**Stark effect of a shallow donor: radius, screening and mass from two energies**

**Problem.** A phosphorus donor in silicon is modelled by one electron in a single isotropic valley of effective mass m, bound by a Coulomb potential screened by the permittivity ε = κε₀. Spin and central-cell corrections are left out. F is the macroscopic field inside the crystal, and e > 0. The following data were made for this exercise and rounded; the uncertainties are independent standard errors, and the fields are taken as error-free.

- The outer components of the n = 2 shell are S = 0.604 ± 0.006 meV apart at F₁ = 0.5 kV/cm.
- The 1s level is lowered by D = 0.146 ± 0.003 meV at F₀ = 10 kV/cm.

S is the part linear in the field and D the part quadratic in it. Find the donor radius a, κ, m and the effective Rydberg R.

**Forward model.** The radius and Rydberg are

a = 4πεħ²/(me²) = κa₀mₑ/m,  R = e²/(8πεa),

where a₀ is the Bohr radius and mₑ the free-electron mass. With lengths in units of a and energies in units of 2R, the Hamiltonian is

H = H₀ + fz,  H₀ = −½∇² − 1/r,  f = eFa/(2R).

The 1s state ψ₀ = e^(−r)/√π has energy −½, and its first-order shift vanishes by parity. The first-order wavefunction obeys (H₀ + ½)ψ₁ = −fzψ₀. Substitution shows that

ψ₁ = −fz(1 + r/2)ψ₀

solves this equation. The second-order energy is therefore

⟨ψ₀|fz|ψ₁⟩ = −f²(⟨r²⟩/3 + ⟨r³⟩/6) = −(9/4)f²,

because ⟨r²⟩ = 3 and ⟨r³⟩ = 15/2. Restoring units gives

D = (9/8)(eF₀a)²/R = 9πεa³F₀².

With the polarisability α defined by ΔE = −½αF², this means

α = (9/2)·4πεa³ = 18πε₀a₀³κ⁴(mₑ/m)³.

In the degenerate n = 2 shell, z couples 2s to 2p₀ with matrix element −3 (in units of a) and leaves 2p₊₁ and 2p₋₁ uncoupled. The first-order shifts are +3eFa, 0, 0 and −3eFa, so

S = 6eF₁a.

**Inversion.** The splitting gives the radius by itself, and the quadratic shift then gives the screening:

a = S/(6eF₁),
κ = D/(9πε₀a³F₀²) = 24e³F₁³D/(πε₀F₀²S³).

The mass and Rydberg follow from m = κa₀mₑ/a and R = (9/8)(eF₀a)²/D. At fixed fields the four results scale as

a ∝ S,  κ ∝ D/S³,  m ∝ D/S⁴,  R ∝ S²/D.

**Errors.** Let s = δS/S and d = δD/D, here 0.99 % and 2.1 %. Taking logarithmic differentials and adding independent contributions in quadrature gives, to first order,

δa/a = s,
δκ/κ = √(d² + 9s²),
δm/m = √(d² + 16s²),
δR/R = √(d² + 4s²).

| Quantity | Value | Standard error |
|---|---|---|
| a (nm) | 2.013 | 0.020 |
| κ | 11.45 | 0.41 |
| m/mₑ | 0.301 | 0.013 |
| R (meV) | 31.2 | 0.9 |

The errors of κ and a are correlated, since both contain S. Treating them as independent in m = κa₀mₑ/a would give √(d² + 10s²), which is too small.

**Check of the two fields.** On the field axis, the potential energy −eFr − e²/(4πεr) on the downhill side has its maximum −2√(2RaeF). At F₁ this is −5.02 meV, above the upper n = 2 component at −7.51 meV. At F₀ it is −22.4 meV, which lies below the zero-field n = 2 energy −R/4 = −7.81 meV but above the shifted 1s level. The inferred parameters thus place each measured level below the barrier top at its own field.

**Adding a known κ.** Now take the compiled static dielectric constant of silicon, κ = 11.7 (300 K; Ioffe Institute), assumed to apply to these data and treated as error-free. The shift alone then gives a second radius,

a_D = [D/(9πε₀κF₀²)]^(1/3) = 1.999 nm,

with relative error d/3. Its logarithmic difference from the radius found from S is smaller than the standard error √(s² + d²/9) of that difference, so the two data agree within the model.

The plot below shows the κ required by the shift at each radius a, for D and D ± δD at F₀ = 10 kV/cm; the vertical lines mark the radius found from S at F₁ = 0.5 kV/cm and its standard error. The horizontal line at the compiled κ meets the central curve at a_D, which lies between the outer vertical lines.

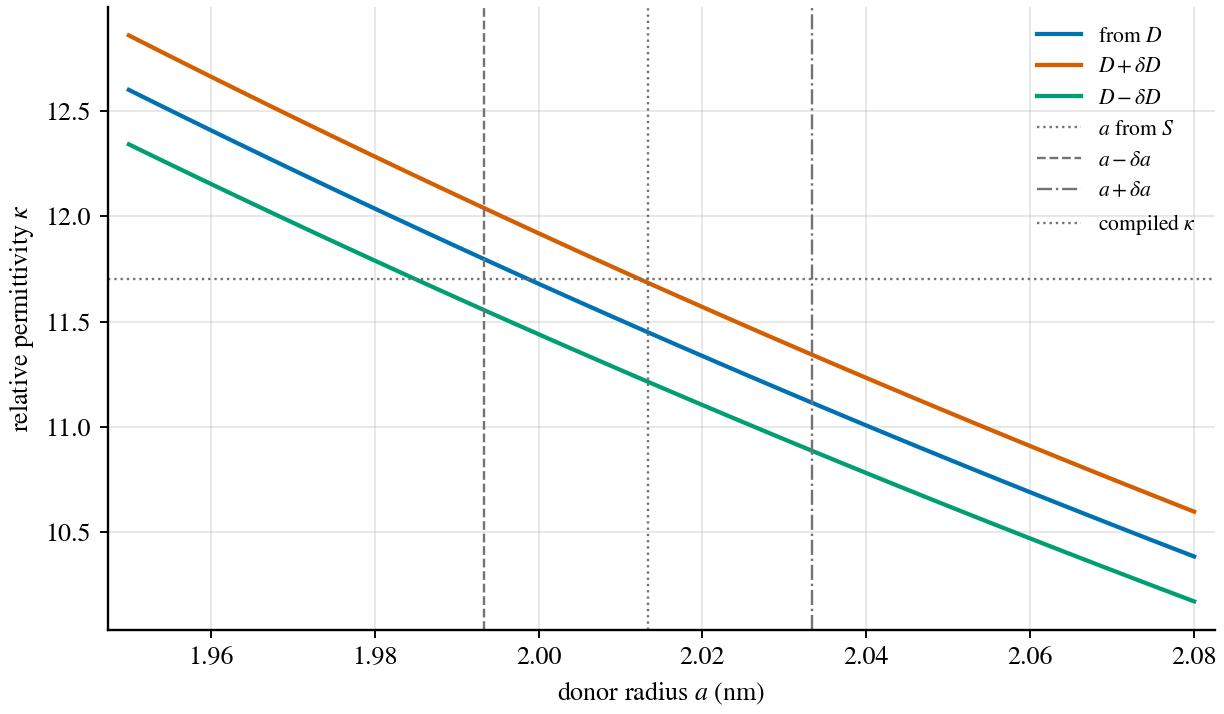

Weighting ln a by inverse variances gives

ln a = [d² ln a_S + 9s² ln a_D]/(d² + 9s²),  δa/a = sd/√(d² + 9s²),

where a_S = S/(6eF₁). The result is a = 2.004 ± 0.011 nm. Since m = κa₀mₑ/a now has κ fixed, its relative error equals that of a, and m/mₑ = 0.3090 ± 0.0017. The known κ has removed the fourth-power dependence on S, and the error of the mass is smaller than in the table.